\subsection*{Premises}

\textbf{Student.} I tried to find the equilibrium among Fe, FeO, Fe$_3$O$_4$ and Fe$_2$O$_3$ with Lagrange multipliers. Two element balances give two multipliers, but the four solids give four equations for them, and the amounts drop out of every equation. What went wrong?

\textbf{Lecturer.} You set a derivative to zero for each solid, which presumes that each amount can be varied in both directions. An amount that is zero cannot decrease, so some of your equations have to become inequalities. We shall derive which ones from four premises.

First, the system is closed and held at a fixed temperature $T>0$ and pressure $P$, and an equilibrium state is a state of least Gibbs energy $G$. There are $C$ elements, labelled $j$, and $M$ neutral species, labelled $i$; one formula occurring in two phases counts as two species. Species $i$ has the amount $n_i$ and contains $a_{ji}\ge0$ atoms of element $j$ per formula unit, and the total amount of element $j$ is $b_j$. The $C\times M$ matrix $A=(a_{ji})$ has rank $C$ and no zero column. The problem is
\begin{equation}\label{eq:problem}
\text{minimise } G(n)\quad\text{subject to}\quad An=b,\qquad n_i\ge0,
\end{equation}
and a vector $n$ that obeys these constraints is called feasible.

Second, $G$ is a sum over a finite list of phases $\alpha$, with no interface or elastic energy: $G(n)=\sum_\alpha G^\alpha(n^\alpha)$, where $n^\alpha$ collects the amounts of the species of phase $\alpha$.

Third, each $G^\alpha$ is continuous and convex for non-negative amounts, differentiable with respect to each positive amount, and extensive: $G^\alpha(tn^\alpha)=tG^\alpha(n^\alpha)$ for $t\ge0$. The chemical potential is $\mu_i=\partial G/\partial n_i$, taken as the derivative from the right when $n_i=0$.

Fourth, $b$ lies in the interior of the cone $\mathcal K=\{An:n\ge0\}$, so that a small change of any $b_j$, of either sign, leaves the problem feasible.

\textbf{Student.} Convexity is a strong demand. Show me phases that meet it.

\textbf{Lecturer.} A pure phase has one species and $G^\alpha=g_in_i$, with a molar Gibbs energy $g_i(T,P)$. It is linear, hence convex, and $\mu_i=g_i$ whatever the amount, which is why the amounts dropped out of your equations. An ideal mixture, with total amount $N=\sum_i n_i$ and mole fractions $x_i=n_i/N$, has
\begin{equation}\label{eq:ideal}
G^\alpha=\sum_i n_i\,(g_i+RT\ln x_i),\qquad \mu_i=g_i+RT\ln x_i,
\end{equation}
where $R$ is the gas constant, the sums run over the species of that phase, and $0\ln0=0$. At positive amounts its second derivative along a direction $v$ is
\begin{equation}
RT\left[\sum_i\frac{v_i^2}{n_i}-\frac1N\Big(\sum_i v_i\Big)^2\right]\ge0,
\end{equation}
by the Cauchy--Schwarz inequality for the vectors with components $v_i/\sqrt{n_i}$ and $\sqrt{n_i}$. Continuity extends the convexity to zero amounts.

\subsection*{Existence of the multipliers}

\textbf{Student.} The logarithm in \eqref{eq:ideal} diverges at $x_i=0$, and an absent phase has no mole fractions at all. How can you use a multiplier rule where the function is not smooth?

\textbf{Lecturer.} We construct the multipliers without differentiating. A minimum exists: every species contains some element $j$, so $0\le n_i\le b_j/a_{ji}$, the feasible set is closed and bounded, and the continuous function $G$ attains its least value there by Weierstrass's theorem. Call that value $G^*(b)$; it is defined for every $b$ in $\mathcal K$.

This function has two properties. Multiplication by $t>0$ maps the feasible set of $b$ onto that of $tb$ and multiplies $G$ by $t$, so $G^*(tb)=tG^*(b)$. Next, let $n$ and $n'$ be minimisers for $b$ and $b'$, and let $0\le\theta\le1$. The vector $\theta n+(1-\theta)n'$ is feasible for $\theta b+(1-\theta)b'$, whence
\begin{equation}
G^*\big(\theta b+(1-\theta)b'\big)\le G\big(\theta n+(1-\theta)n'\big)\le\theta G^*(b)+(1-\theta)G^*(b').
\end{equation}
So $G^*$ is convex. By the supporting hyperplane theorem, a finite convex function has a supporting plane of finite slope at each interior point of its domain. The fourth premise therefore supplies a vector $\lambda$, called a subgradient, such that
\begin{equation}\label{eq:sub}
G^*(b')\ge G^*(b)+\lambda\cdot(b'-b)\quad\text{for all } b'\in\mathcal K.
\end{equation}
The choice $b'=2b$ gives $G^*(b)\ge\lambda\cdot b$, and $b'=b/2$ gives the reverse inequality. Putting the resulting equality back into \eqref{eq:sub}, we find
\begin{equation}\label{eq:euler}
G^*(b)=\lambda\cdot b,\qquad G^*(b')\ge\lambda\cdot b'.
\end{equation}

\textbf{Student.} That concerns element totals. I asked which phases are present.

\textbf{Lecturer.} Assign to each species the sum of the multipliers of its atoms, and subtract it from the Gibbs energy. For any non-negative amounts $m$, feasible or not, define
\begin{equation}
\Lambda_i=\sum_j a_{ji}\lambda_j,\qquad
\Omega^\alpha(m^\alpha)=G^\alpha(m^\alpha)-\sum_{i\in\alpha}\Lambda_im_i.
\end{equation}
The vector $m$ is feasible for the totals $Am$, so \eqref{eq:euler} gives
\begin{equation}
\sum_\alpha\Omega^\alpha(m^\alpha)=G(m)-\lambda\cdot Am\ge G^*(Am)-\lambda\cdot Am\ge0.
\end{equation}
Take $m$ to be zero outside a single phase. Since $G^\alpha(0)=0$ by extensivity, each $\Omega^\alpha$ is non-negative by itself. At a minimiser $n$ the sum equals $G^*(b)-\lambda\cdot b=0$, and non-negative terms with zero sum vanish one by one. Hence, for every phase,
\begin{equation}\label{eq:master}
\Omega^\alpha(m^\alpha)\ge0\quad\text{for all } m^\alpha\ge0,\qquad \Omega^\alpha(n^\alpha)=0.
\end{equation}

\textbf{Student.} So that is necessary. Could a state satisfy it and still be a mere local minimum?

\textbf{Lecturer.} No. Suppose a feasible $n$ and some $\lambda$ satisfy \eqref{eq:master}. For any other feasible $m$,
\begin{equation}\label{eq:gap}
G(m)=\lambda\cdot b+\sum_\alpha\Omega^\alpha(m^\alpha)\ge\lambda\cdot b=G(n).
\end{equation}
A feasible state is thus an equilibrium if and only if \eqref{eq:master} holds for some $\lambda$. However you guess the phases, finding such a $\lambda$ proves the guess.

\subsection*{Species present and species absent}

\textbf{Student.} You have replaced one minimisation by a condition on all possible amounts. Where are the chemical potentials?

\textbf{Lecturer.} Condition \eqref{eq:master} says that $n^\alpha$ minimises $\Omega^\alpha$ over non-negative amounts, with no element balance left to respect. We may therefore vary one amount at a time. The derivative is the slack of the species,
\begin{equation}
\sigma_i=\frac{\partial\Omega^\alpha}{\partial n_i}=\mu_i-\Lambda_i.
\end{equation}
If $n_i>0$, both signs of the variation are allowed, and the derivative vanishes. If $n_i=0$, the amount can increase but not decrease, and the derivative from the right is non-negative. Therefore
\begin{equation}\label{eq:kkt}
\begin{aligned}
\mu_i&=\sum_j a_{ji}\lambda_j &&\text{if } n_i>0,\\
\mu_i&\ge\sum_j a_{ji}\lambda_j &&\text{if } n_i=0.
\end{aligned}
\end{equation}
Together with the constraints, these are the Karush--Kuhn--Tucker conditions:
\begin{equation}\label{eq:comp}
An=b,\qquad n_i\ge0,\qquad \sigma_i\ge0,\qquad n_i\sigma_i=0.
\end{equation}
A positive slack forces a species to be absent. A zero slack permits its presence without requiring it.

\textbf{Student.} Then take a species missing from an ideal mixture that is itself present. Its chemical potential is $-\infty$, which violates your inequality.

\textbf{Lecturer.} It does, and $\Lambda_i$ is finite, so such a state is no equilibrium. Under our premises an ideal mixture that is present contains every one of its species. Equations \eqref{eq:ideal} and \eqref{eq:kkt} give their mole fractions as $x_i=z_i$, where
\begin{equation}
z_i=\exp\frac{\Lambda_i-g_i}{RT}>0.
\end{equation}

\textbf{Student.} And if the whole mixture is absent? Adding one species to an empty phase produces that species pure, so $\mu_i=g_i$. Is it enough to check $g_i\ge\Lambda_i$ for each?

\textbf{Lecturer.} It is necessary but not sufficient, because the species can enter together. Extensivity gives $\Omega^\alpha(n^\alpha)=N\,\Omega^\alpha(x)$, so we define
\begin{equation}
D^\alpha(T,P,\lambda)=\min_x\Omega^\alpha(x),\qquad x_i\ge0,\quad\sum_i x_i=1.
\end{equation}
Condition \eqref{eq:master} then reads: $D^\alpha\ge0$ for every phase, and a phase that is present has $D^\alpha=0$ and a minimising composition. For a pure phase $D^\alpha=\sigma_i$. For an ideal mixture put $Z=\sum_i z_i$; then
\begin{equation}
\frac{\Omega^\alpha(x)}{RT}=\sum_i x_i\ln\frac{x_i}{z_i}=-\ln Z+\sum_i x_i\ln\frac{x_iZ}{z_i}.
\end{equation}
Because $\ln y\ge1-1/y$, the last sum is at least $\sum_i(x_i-z_i/Z)=0$, and it vanishes at $x_i=z_i/Z$. Thus
\begin{equation}\label{eq:Z}
D^\alpha=-RT\ln Z,
\end{equation}
and an absent ideal mixture must have $Z\le1$. Two species with $z_1=z_2=3/4$ each pass your test, yet $Z=3/2$ and $D^\alpha$ is negative.

\textbf{Student.} Might a similar trap lie in the phases that are present?

\textbf{Lecturer.} Not if $G^\alpha$ is differentiable at $n^\alpha$, as it is for a pure phase and for an ideal mixture containing all its species. Euler's theorem for homogeneous functions and \eqref{eq:comp} give $\Omega^\alpha(n^\alpha)=\sum_i\sigma_in_i=0$. A convex function lies above its tangent plane, so
\begin{equation}
\Omega^\alpha(m^\alpha)\ge\sum_{i\in\alpha}\sigma_i(m_i-n_i)=\sum_{i\in\alpha}\sigma_im_i\ge0,
\end{equation}
which is \eqref{eq:master}. With that differentiability, \eqref{eq:comp} and $D^\alpha\ge0$ for each absent mixture are together necessary and sufficient. If all phases are pure, \eqref{eq:comp} suffices alone.

\subsection*{Meaning of the multipliers}

\textbf{Student.} You chose $\lambda$ as the slope of a supporting plane. Is it simply the derivative of $G^*$?

\textbf{Lecturer.} Where that derivative exists, yes. Let $e_j$ be the unit vector of element $j$, and put $b'=b\pm he_j$ with small $h>0$ into \eqref{eq:sub}:
\begin{equation}\label{eq:bracket}
\frac{G^*(b)-G^*(b-he_j)}{h}\le\lambda_j\le\frac{G^*(b+he_j)-G^*(b)}{h}.
\end{equation}
As $h\to0$, the multiplier is caught between the left and right derivatives. Where they agree,
\begin{equation}\label{eq:deriv}
\lambda_j=\left(\frac{\partial G^*}{\partial b_j}\right)_{T,P,\,b_{k\ne j}}.
\end{equation}
So $\lambda_j$ is the chemical potential of element $j$: the change of Gibbs energy per amount of that element added, with the system brought back to equilibrium.

\textbf{Student.} How do I know whether they agree without first finding $G^*$?

\textbf{Lecturer.} Look at the columns of $A$ that belong to the species present. Every subgradient satisfies the equalities in \eqref{eq:kkt}, and if those columns have rank $C$, the equalities have a single solution. A convex function with a unique subgradient at an interior point is differentiable there, so \eqref{eq:deriv} holds.

If the rank is lower, the equalities leave some freedom, which the inequalities restrict. Any $\lambda$ satisfying \eqref{eq:master} obeys $G(m)\ge\lambda\cdot Am$ for all $m\ge0$, with equality at $n$; it therefore obeys \eqref{eq:euler} and is a subgradient. Whenever more than one such $\lambda$ exists, $G^*$ has a kink.

\subsection*{Mass action and the phase rule}

\textbf{Student.} You have not written a single reaction. Where is the law of mass action?

\textbf{Lecturer.} A reaction is a vector $\nu$ of stoichiometric coefficients, positive for products, that conserves the elements: $A\nu=0$. By the rank--nullity theorem there are $M-C$ independent ones. For each, $\sum_i\nu_i\Lambda_i=\lambda\cdot A\nu=0$, so the multipliers cancel:
\begin{equation}\label{eq:reaction}
\sum_i\nu_i\mu_i=\sum_i\nu_i\sigma_i.
\end{equation}
Choose standard potentials $\mu_i^\circ$ and define activities $q_i$ by $\mu_i=\mu_i^\circ+RT\ln q_i$. If every species taking part is present, the right side of \eqref{eq:reaction} vanishes, and exponentiation gives
\begin{equation}\label{eq:mass}
Q\equiv\prod_i q_i^{\nu_i}=\exp\Big(-\frac1{RT}\sum_i\nu_i\mu_i^\circ\Big)\equiv K.
\end{equation}
In general $RT\ln(Q/K)=\sum_i\nu_i\sigma_i$. If one reactant is absent and all other participants are present, this gives $Q\le K$: the reaction may favour the products and yet have nothing left to consume.

\textbf{Student.} And the phase rule? I cannot count equalities of chemical potentials between phases when a species belongs to just one of them.

\textbf{Lecturer.} Count in the $C+2$ variables $T$, $P$ and $\lambda$ instead, letting $b$ vary. Each of the $\Pi$ phases present imposes one equation, $D^\alpha=0$. We add three premises for this count. The Gibbs energies are smooth in $T$ and $P$, and each phase present has a unique minimising composition $x^\alpha$ that varies smoothly. The absent phases have $D^\alpha>0$, so they stay absent under small changes. Finally, the gradients of the $\Pi$ functions $D^\alpha$ are linearly independent.

By the envelope theorem we may differentiate $D^\alpha$ at fixed minimising composition, which gives the Gibbs--Duhem relation of each phase present:
\begin{equation}
dD^\alpha=-\bar S^\alpha\,dT+\bar V^\alpha\,dP-\sum_j c_j^\alpha\,d\lambda_j=0,\qquad
c_j^\alpha=\sum_{i\in\alpha}a_{ji}x_i^\alpha.
\end{equation}
Here $\bar S^\alpha$ and $\bar V^\alpha$ are the molar entropy and volume. By the implicit function theorem, the solutions of $\Pi$ independent equations in $C+2$ variables form locally a manifold of dimension
\begin{equation}\label{eq:rule}
F=C+2-\Pi.
\end{equation}
Each point of it describes an equilibrium, since any positive amounts of these phases, at their minimising compositions, satisfy \eqref{eq:master}.

\textbf{Student.} I could tune the $g_i$ so that all four of my solids have zero slack at once.

\textbf{Lecturer.} You could, and the equilibrium amounts then need not be unique. Some equilibrium state still has at most $C$ phases. If more are present, their vectors $c^\alpha$ are linearly dependent: $\sum_\alpha w^\alpha c^\alpha=0$ for some numbers $w^\alpha$, not all zero. These have both signs, because the $c^\alpha$ are non-negative and nonzero. Change the amount of each phase by $tw^\alpha$ at fixed composition. The totals $b$ stay the same, each $\Omega^\alpha$ stays zero, and so $G$ stays at $\lambda\cdot b$. Increase $t$ until a phase runs out, and repeat until at most $C$ remain.

\subsection*{Iron and its oxides}

\textbf{Student.} Then solve my problem. Which solids do I get as the oxygen content rises?

\textbf{Lecturer.} Take a model of an iron-oxide memory layer, annealed as a closed system at $T=1000$~K and $P=100$~kPa. It has five pure phases, numbered 1 to 5: the solids Fe, FeO, Fe$_3$O$_4$ and Fe$_2$O$_3$, each assumed strictly stoichiometric, and O$_2$ as an ideal gas. With iron in the first row and oxygen in the second,
\begin{equation}
A=\begin{pmatrix}1&1&3&2&0\\0&1&4&3&2\end{pmatrix}.
\end{equation}
Adding $\sum_j a_{ji}\kappa_j$ to every $g_i$, with any constants $\kappa_j$, adds the constant $\kappa\cdot b$ to $G$ and leaves the minimiser unchanged. We use this freedom to set $g_1=g_5=0$ at the given $T$ and $P$. The other three are then Gibbs energies of formation per mole of formula units, for which we assume the round values
\begin{equation}
g_2=-200\ \mathrm{kJ/mol},\quad g_3=-790\ \mathrm{kJ/mol},\quad g_4=-560\ \mathrm{kJ/mol}.
\end{equation}
All numbers that follow belong to this model. The cone $\mathcal K$ is the whole non-negative quadrant, so the fourth premise holds when both totals are positive. Write $r=b_{\mathrm O}/b_{\mathrm{Fe}}$ for the oxygen content.

Try pairs of phases that are neighbours in oxygen content. For FeO with Fe$_3$O$_4$, the equalities in \eqref{eq:kkt} are
\begin{equation}
\lambda_{\mathrm{Fe}}+\lambda_{\mathrm O}=g_2,\qquad 3\lambda_{\mathrm{Fe}}+4\lambda_{\mathrm O}=g_3,
\end{equation}
so $\lambda_{\mathrm O}=g_3-3g_2$ and $\lambda_{\mathrm{Fe}}=4g_2-g_3$. The balances $n_2+3n_3=b_{\mathrm{Fe}}$ and $n_2+4n_3=b_{\mathrm O}$ give $n_2=(4-3r)b_{\mathrm{Fe}}$ and $n_3=(r-1)b_{\mathrm{Fe}}$, both positive for $1<r<4/3$. The same two steps for each pair give four fields:
\begin{center}
\begin{tabular}{ccccc}
Field & Range & Amounts divided by $b_{\mathrm{Fe}}$ & $\lambda_{\mathrm{Fe}}$ & $\lambda_{\mathrm O}$\\ \hline
I & $0<r<1$ & Fe: $1-r$; FeO: $r$ & $0$ & $g_2$\\
II & $1<r<4/3$ & FeO: $4-3r$; Fe$_3$O$_4$: $r-1$ & $4g_2-g_3$ & $g_3-3g_2$\\
III & $4/3<r<3/2$ & Fe$_3$O$_4$: $3-2r$; Fe$_2$O$_3$: $3r-4$ & $3g_3-4g_4$ & $3g_4-2g_3$\\
IV & $r>3/2$ & Fe$_2$O$_3$: $1/2$; O$_2$: $r/2-3/4$ & $g_4/2$ & $0$
\end{tabular}
\end{center}

\textbf{Student.} Those pairs are guesses. You have not used the inequalities.

\textbf{Lecturer.} Then evaluate $\sigma_i=g_i-\Lambda_i$ for every species. In kJ/mol:
\begin{center}
\begin{tabular}{cccccccc}
Field & $\lambda_{\mathrm{Fe}}$ & $\lambda_{\mathrm O}$ & $\sigma_1$ & $\sigma_2$ & $\sigma_3$ & $\sigma_4$ & $\sigma_5$\\ \hline
I & 0 & $-200$ & 0 & 0 & 10 & 40 & 400\\
II & $-10$ & $-190$ & 10 & 0 & 0 & 30 & 380\\
III & $-130$ & $-100$ & 130 & 30 & 0 & 0 & 200\\
IV & $-280$ & 0 & 280 & 80 & 50 & 0 & 0
\end{tabular}
\end{center}
Every absent species has a positive slack, so each guess is an equilibrium. It is also the unique one: by \eqref{eq:gap}, a feasible state $m$ lies above the minimum by $\sum_i\sigma_im_i$, which is positive unless $m$ is confined to the listed pair, whose amounts the balances fix.

For $b_{\mathrm{Fe}}=1$~mol and $b_{\mathrm O}=1.2$~mol we are in field II, with 0.40~mol of FeO and 0.20~mol of Fe$_3$O$_4$. Their Gibbs energy is $n_2g_2+n_3g_3=-238$~kJ, equal to $\lambda\cdot b$.

\textbf{Student.} The same atoms could form 0.10~mol of Fe and 0.30~mol of Fe$_3$O$_4$.

\textbf{Lecturer.} That state has $G=-237$~kJ. Its excess of 1.0~kJ is its amount of metallic iron times the slack $\sigma_1$ of field II.

\textbf{Student.} What is $\lambda_{\mathrm O}$ at $r=1$, where FeO stands alone?

\textbf{Lecturer.} There is one equality, $\lambda_{\mathrm{Fe}}=g_2-\lambda_{\mathrm O}$, for two multipliers. The conditions $\sigma_1=\lambda_{\mathrm O}-g_2\ge0$ and $\sigma_3=g_3-3g_2-\lambda_{\mathrm O}\ge0$ leave
\begin{equation}
g_2\le\lambda_{\mathrm O}\le g_3-3g_2.
\end{equation}
The slacks $\sigma_4$ and $\sigma_5$ are linear in $\lambda_{\mathrm O}$ and positive at both ends, so the whole interval is allowed. This is a kink of $G^*$, and the ends are the two derivatives in \eqref{eq:bracket}.

The width of the interval, $\Delta=g_3-4g_2=10$~kJ/mol, is the Gibbs energy of the reaction $4\,\mathrm{FeO}\to\mathrm{Fe}+\mathrm{Fe_3O_4}$, for which \eqref{eq:reaction} reads $\Delta=\sigma_1+\sigma_3-4\sigma_2$. A positive $\Delta$ forbids Fe and Fe$_3$O$_4$ to coexist. A negative one would force $\sigma_2>0$ and remove FeO at every $r$. Coexistence of all three requires $\Delta(T,P)=0$, one equation in two variables, in agreement with $F=1$ from \eqref{eq:rule}.

\textbf{Student.} There is no gas in the first three fields. Can mass action still assign them an oxygen pressure?

\textbf{Lecturer.} Ideal oxygen at pressure $p$ has the chemical potential $RT\ln(p/P)$ in our convention. It matches $2\lambda_{\mathrm O}$ at the pressure $p^*$ given by
\begin{equation}
\frac{p^*}{P}=\exp\frac{2\lambda_{\mathrm O}}{RT}.
\end{equation}
For $4\,\mathrm{Fe_3O_4}+\mathrm{O_2}\to6\,\mathrm{Fe_2O_3}$, with the solids at unit activity, \eqref{eq:mass} gives $p^*/P=\exp[(6g_4-4g_3)/RT]$, the same value as the multiplier of field III. The ratio $p^*/P$ is also the $Z$ of \eqref{eq:Z} for a gas of one species, so the gas is absent when $p^*<P$.

In fields I, II and III the model gives $\log_{10}(p^*/P)=-20.9$, $-19.8$ and $-10.4$. As oxygen is added, $\lambda_{\mathrm O}$ and $p^*$ stay constant while one phase is converted into the next, and they step upward at $r=1$, $4/3$ and $3/2$. Beyond the last step $p^*=P$, and further oxygen remains as gas beside Fe$_2$O$_3$.

As the oxygen total $b_{\mathrm O}$ rises at fixed $b_{\mathrm{Fe}}=1$~mol, $T=1000$~K and $P=100$~kPa, the multiplier $\lambda_{\mathrm O}$ climbs the staircase in the figure, whose four plateaus are the two-phase fields I to IV. Each step is a kink of $G^*$, at a composition where one oxide stands alone. The step at FeO is only $\Delta=10$~kJ/mol high, against 90~kJ/mol at Fe$_3$O$_4$ and 100~kJ/mol at Fe$_2$O$_3$.

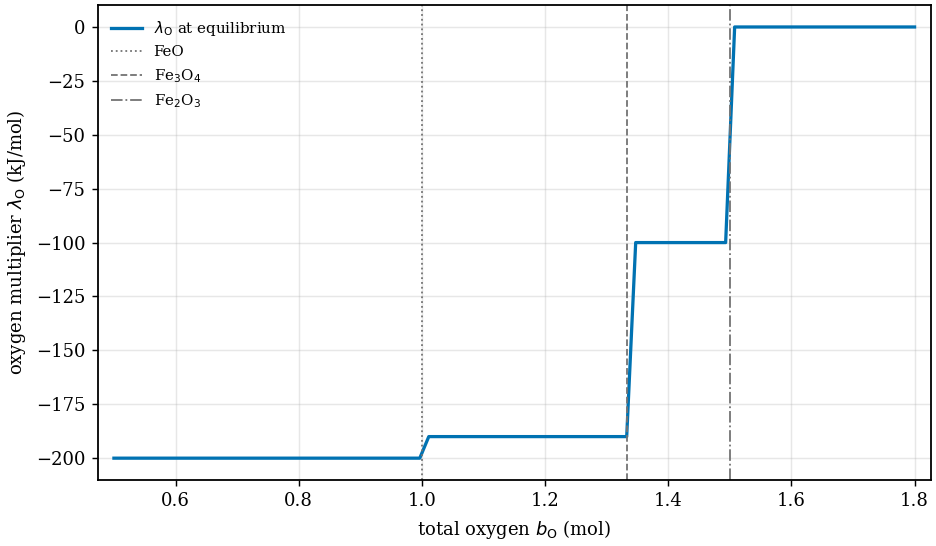

